\section*{Question: Why do $^6$Li and $^7$Li get such different scattering lengths from the same triplet potential?}

I am modelling the triplet state of Li$_2$ by one potential curve, the same for both isotopes:
\begin{equation}\label{eq:V}
V(r)=-\frac{C_6}{r^6}\left(1-\frac{\sigma^4}{r^4}\right).
\end{equation}
The parameters are assumed round values, $C_6=1400\,E_h a_0^6$ and $\sigma=6.8\,a_0$, so all results belong to this model. Here $E_h$ is the hartree and $a_0$ the Bohr radius. The atomic masses are $m=6.01512$ amu for $^6$Li and $m=7.01600$ amu for $^7$Li, and two like atoms have the reduced mass $\mu=m/2$. I leave out spin couplings and exchange symmetry and count the levels of the radial equation.

\begin{enumerate}
\item[(a)] For a general tail $-C_n/r^n$, how does one derive the scattering length $a$ and the condition for a level at threshold?
\item[(b)] What are $a$ and the number $N$ of bound $s$ levels for each isotope? Up to which angular momentum $l$ does the highest vibrational level stay bound?
\item[(c)] What change of $\sigma$ brings the next $s$ level of $^6$Li$_2$ to threshold, and what is $a$ for $^7$Li then?
\item[(d)] How large is the error of the semiclassical step for this potential?
\end{enumerate}

\section*{Answer}

The tail fixes a length that grows as $\mu^{1/4}$, while the well fixes a phase that grows as $\mu^{1/2}$. The scattering length is that length times a function of the phase with periodic poles, and in your model $^6$Li lies closer to a pole than $^7$Li.

\subsection*{(a) Scattering length and threshold condition}

At zero energy the reduced radial function $u=rR$ obeys
\begin{equation}\label{eq:rad}
u''+\left[k^2(r)-\frac{l(l+1)}{r^2}\right]u=0,\qquad k^2=-\frac{2\mu V}{\hbar^2}.
\end{equation}
The scattering length is defined by $u\propto r-a$ as $r\to\infty$ for $l=0$. I use three premises:
\begin{itemize}
\item $V\to-C_n/r^n$ with $n>3$.
\item The well ends at a repulsive wall with a linear turning point $r_0$.
\item The WKB form holds from the well out to a matching region where $V$ already equals its tail. Up to that region the centrifugal term is dropped.
\end{itemize}

\textbf{The tail.} Define
\begin{equation}
\beta=\left(\frac{2\mu C_n}{\hbar^2}\right)^{1/(n-2)},\qquad
x=\frac{2}{n-2}\left(\frac{\beta}{r}\right)^{(n-2)/2},\qquad
\nu=\frac{2l+1}{n-2}.
\end{equation}
In the tail $x=\int_r^\infty k\,dr'$, and $u=\sqrt r\,w(x)$ turns \eqref{eq:rad} into Bessel's equation of order $\nu$. It is solved by $\sqrt r\,J_{\pm\nu}(x)$. The matching region is taken at large $x$, where
\begin{equation}\label{eq:asym}
J_{\pm\nu}(x)\simeq\sqrt{\frac{2}{\pi x}}\,\cos(y\mp\theta),\qquad y=x-\frac{\pi}{4},\quad \theta=\frac{\pi\nu}{2}.
\end{equation}

\textbf{The well.} Introduce the total zero-energy phase
\begin{equation}
\Phi=\int_{r_0}^\infty k\,dr .
\end{equation}
In the matching region $\int_{r_0}^r k\,dr'=\Phi-x$, so the WKB connection formula at the wall gives
\begin{equation}\label{eq:wkb}
u\propto k^{-1/2}\cos\left(\Phi-x-\frac{\pi}{4}\right)=k^{-1/2}\sin(\Phi-y).
\end{equation}

\textbf{Matching for $l=0$.} Here $\nu=1/(n-2)$ lies between 0 and 1, so $J_\nu$ and $J_{-\nu}$ are independent. The envelopes $k^{-1/2}$ and $\sqrt{r/x}$ both vary as $r^{n/4}$. The identity
\begin{equation}
\sin2\theta\,\sin(\Phi-y)=\cos(\Phi-\theta)\cos(y+\theta)-\cos(\Phi+\theta)\cos(y-\theta)
\end{equation}
then selects the combination
\begin{equation}
u\propto\sqrt r\,\bigl[\cos(\Phi-\theta)J_{-\nu}(x)-\cos(\Phi+\theta)J_\nu(x)\bigr].
\end{equation}
Large $r$ means small $x$, where $J_{\pm\nu}\simeq(x/2)^{\pm\nu}/\Gamma(1\pm\nu)$ and $(x/2)^\nu=\nu^\nu\sqrt{\beta/r}$. The $J_{-\nu}$ term therefore grows as $r$, and the $J_\nu$ term tends to a constant. The next correction varies as $r^{3-n}$ and vanishes at infinity because $n>3$. The ratio of the two terms gives
\begin{equation}\label{eq:aratio}
a=\beta\,\nu^{2\nu}\,\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\,\frac{\cos(\Phi+\theta)}{\cos(\Phi-\theta)}.
\end{equation}
For $n\neq4$, writing $\Phi+\theta=(\Phi-\theta)+2\theta$ yields the Gribakin--Flambaum formula
\begin{equation}\label{eq:GF}
a=\bar a\left[1-\tan\frac{\pi}{n-2}\,\tan\left(\Phi-\frac{\pi}{2(n-2)}\right)\right],\qquad
\bar a=\beta\,\nu^{2\nu}\cos(\pi\nu)\,\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}.
\end{equation}

\textbf{Threshold for any $l$.} A level is at threshold when $u$ has no part growing as $r^{l+1}$, that is, when the tail solution is $\sqrt r\,J_\nu(x)$, which behaves as $r^{-l}$. Counted from $r=\infty$, its $j$th node lies at $x\simeq(j+\nu/2-1/4)\pi$ in the range of \eqref{eq:asym}. Counted from the wall, the $i$th node of \eqref{eq:wkb} lies at $\Phi-x=(i-1/4)\pi$. The two forms join if these are the same node, and $u$ then has $v=i+j-1$ nodes in all. Adding the two conditions gives
\begin{equation}\label{eq:thr}
\frac{\Phi}{\pi}=v+\frac{1}{2}+\frac{2l+1}{2(n-2)},\qquad v=0,1,2,\dots
\end{equation}
For $l=0$ these are the poles of \eqref{eq:aratio}. As $\Phi$ rises through one of them, $a$ jumps from $-\infty$ to $+\infty$ and a new node enters from infinity. By Sturm's oscillation theorem the number of bound levels then rises by one.

\textbf{The case $n=6$.} For $l=0$ we have $\nu=1/4$, and away from the poles
\begin{equation}\label{eq:six}
\bar a=\frac{2\pi}{\Gamma(1/4)^2}\,\beta=0.478\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4},\qquad
N=\left\lfloor\frac{\Phi}{\pi}-\frac{5}{8}\right\rfloor+1 .
\end{equation}
Let $\pi\delta$ be the phase still needed to bind the next $s$ level, so that $0<\delta<1$. Then \eqref{eq:GF} becomes
\begin{equation}\label{eq:delta}
a=\bar a\,(1-\cot\pi\delta),\qquad \delta=N+\frac{5}{8}-\frac{\Phi}{\pi}.
\end{equation}
Thus $a$ is negative for $\delta<1/4$. By \eqref{eq:thr}, the highest level, $v=N-1$, stays bound for $l<4(1-\delta)$.

\subsection*{(b) The two isotopes}

For \eqref{eq:V} the turning point is $r_0=\sigma$. With $s=\sigma^2/r^2$,
\begin{equation}\label{eq:phi}
\Phi=\beta^2\int_\sigma^\infty\sqrt{1-\frac{\sigma^4}{r^4}}\,\frac{dr}{r^3}
=\frac{\beta^2}{2\sigma^2}\int_0^1\sqrt{1-s^2}\,ds=\frac{\pi\beta^2}{8\sigma^2}.
\end{equation}
Using $\hbar^2=m_eE_ha_0^2$, with $m_e$ the electron mass, and $2\mu=m$, we find for $^6$Li
\begin{equation}
\beta=\left[\frac{(10964.9\,m_e)(1400\,E_ha_0^6)}{m_eE_ha_0^2}\right]^{1/4}=62.594\,a_0,\qquad
\frac{\Phi}{\pi}=\frac{(62.594\,a_0)^2}{8\,(6.8\,a_0)^2}=10.592.
\end{equation}
Equations \eqref{eq:six} and \eqref{eq:delta}, and the same steps for $^7$Li, give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $^6$Li$_2$ & $^7$Li$_2$\\
\hline
$\beta/a_0$ & 62.59 & 65.05\\
$\bar a/a_0$ & 29.92 & 31.09\\
$\Phi/\pi$ & 10.5915 & 11.4388\\
$N$ & 10 & 11\\
$\delta$ & 0.0335 & 0.1862\\
highest bound $l$ for $v=N-1$ & 3 & 3\\
$a/a_0$ & $-254$ & $-15.9$\\
$a$ in nm & $-13.4$ & $-0.839$\\
\hline
\end{tabular}
\end{center}

Going from $^6$Li to $^7$Li raises $\bar a$ by 3.9\% and adds $0.847\,\pi$ to the phase, which binds one more $s$ level. Both scattering lengths are negative, since $\delta<1/4$ for both. The smaller $\delta$ of $^6$Li makes its $|a|$ larger by a factor of 16.0.

Both isotopes lie on one curve, but $^6$Li sits on the steep flank of the pole at $\delta=0$, with $a/\bar a=-8.47$, while $^7$Li sits near the zero at $\delta=1/4$, with $a/\bar a=-0.51$. The curve is $a/\bar a$ from \eqref{eq:delta} between two neighbouring poles, and the vertical lines mark the two values of $\delta$ for $C_6=1400\,E_ha_0^6$ and $\sigma=6.8\,a_0$.

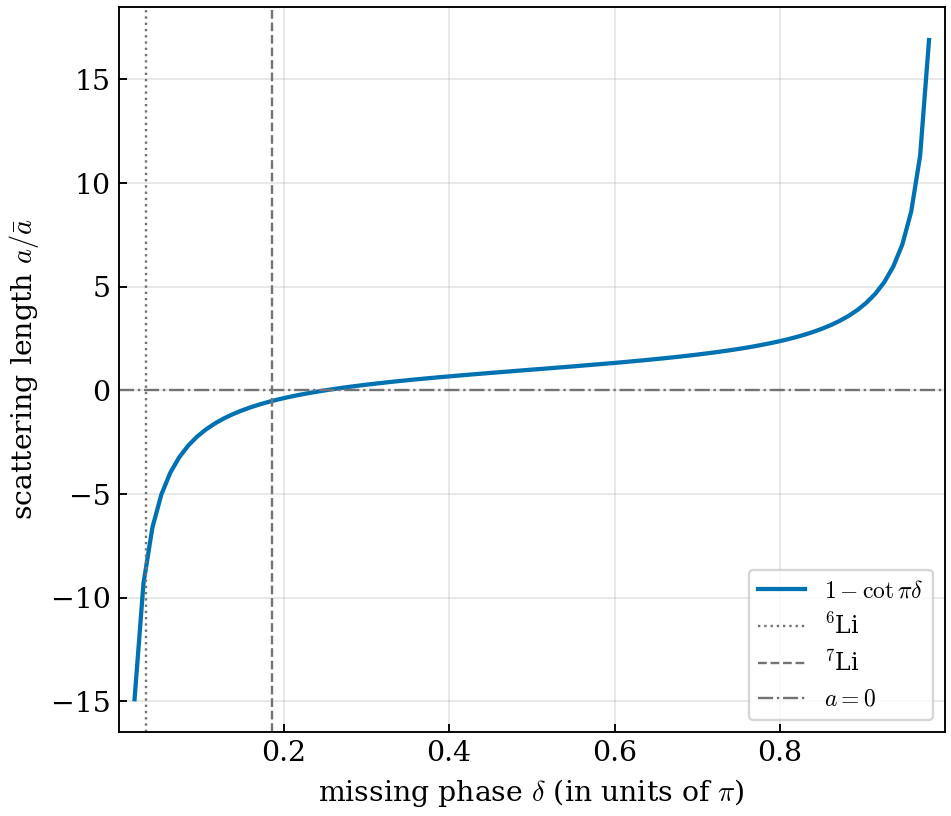

\subsection*{(c) Moving the wall}

At fixed $C_6$, \eqref{eq:phi} gives $\Phi\propto\sigma^{-2}$. The next $s$ level of $^6$Li$_2$ reaches threshold at $\Phi/\pi=N+5/8$, which requires
\begin{equation}
\sigma_c=\sigma\sqrt{\frac{\Phi/\pi}{N+5/8}}=6.7893\,a_0 .
\end{equation}
An inward shift of 0.16\% therefore makes the $^6$Li scattering length diverge. At that wall position $^7$Li has $\Phi/\pi=11.4750$, keeps its 11 levels, and has $a=-29.9\,a_0$.

\subsection*{(d) The same potential without WKB}

Put $p=\Phi/\pi=\beta^2/(8\sigma^2)$, $\nu=(2l+1)/4$ and $u=\sqrt r\,w(s)$. With the full potential \eqref{eq:V}, equation \eqref{eq:rad} becomes
\begin{equation}
\frac{d^2w}{ds^2}+\frac1s\frac{dw}{ds}+\left[(4p)^2(1-s^2)-\frac{\nu^2}{s^2}\right]w=0 .
\end{equation}
The substitution $z=p\,(2s)^2$, $w=s^\nu e^{-z/2}g(z)$ gives Kummer's equation,
\begin{equation}
z\,g''+(1+\nu-z)\,g'-A\,g=0,\qquad A=\frac{1+\nu}{2}-p .
\end{equation}
Since $u$ must vanish inside the wall, where $z\to\infty$, $g$ is Tricomi's function $U(A,1+\nu,z)$. At small $z$,
\begin{equation}
U=\frac{\Gamma(\nu)}{\Gamma(A)}\,z^{-\nu}\,[1+O(z)]+\frac{\Gamma(-\nu)}{\Gamma(A-\nu)}\,[1+O(z)] .
\end{equation}
The first term produces the growth $r^{l+1}$. It vanishes at $A=-v$, where $U$ is proportional to a Laguerre polynomial with $v$ positive zeros. This condition reads $p=v+1/2+(2l+1)/8$, which is \eqref{eq:thr} for $n=6$. The level counts and $\sigma_c$ therefore carry no semiclassical error for this potential.

For $l=0$ the ratio of the two terms gives the scattering length
\begin{equation}
a_{\mathrm{full}}=\sigma\,(4p)^{1/4}\,\frac{\Gamma(3/4)}{\Gamma(5/4)}\,\frac{\Gamma(5/8-p)}{\Gamma(3/8-p)} .
\end{equation}
The reflection formula for $\Gamma$ and the relation $\sigma(4p)^{1/4}=\beta/(2p^{1/4})$ reduce this to \eqref{eq:aratio} times a factor:
\begin{equation}
a_{\mathrm{full}}=f\,a,\qquad f=\frac{\Gamma(p+5/8)}{p^{1/4}\,\Gamma(p+3/8)} .
\end{equation}
The factor exceeds 1 by 87 parts per million for $^6$Li and by 75 parts per million for $^7$Li. Including it, the model's scattering lengths are $-253.5\,a_0$ for $^6$Li and $-15.86\,a_0$ for $^7$Li.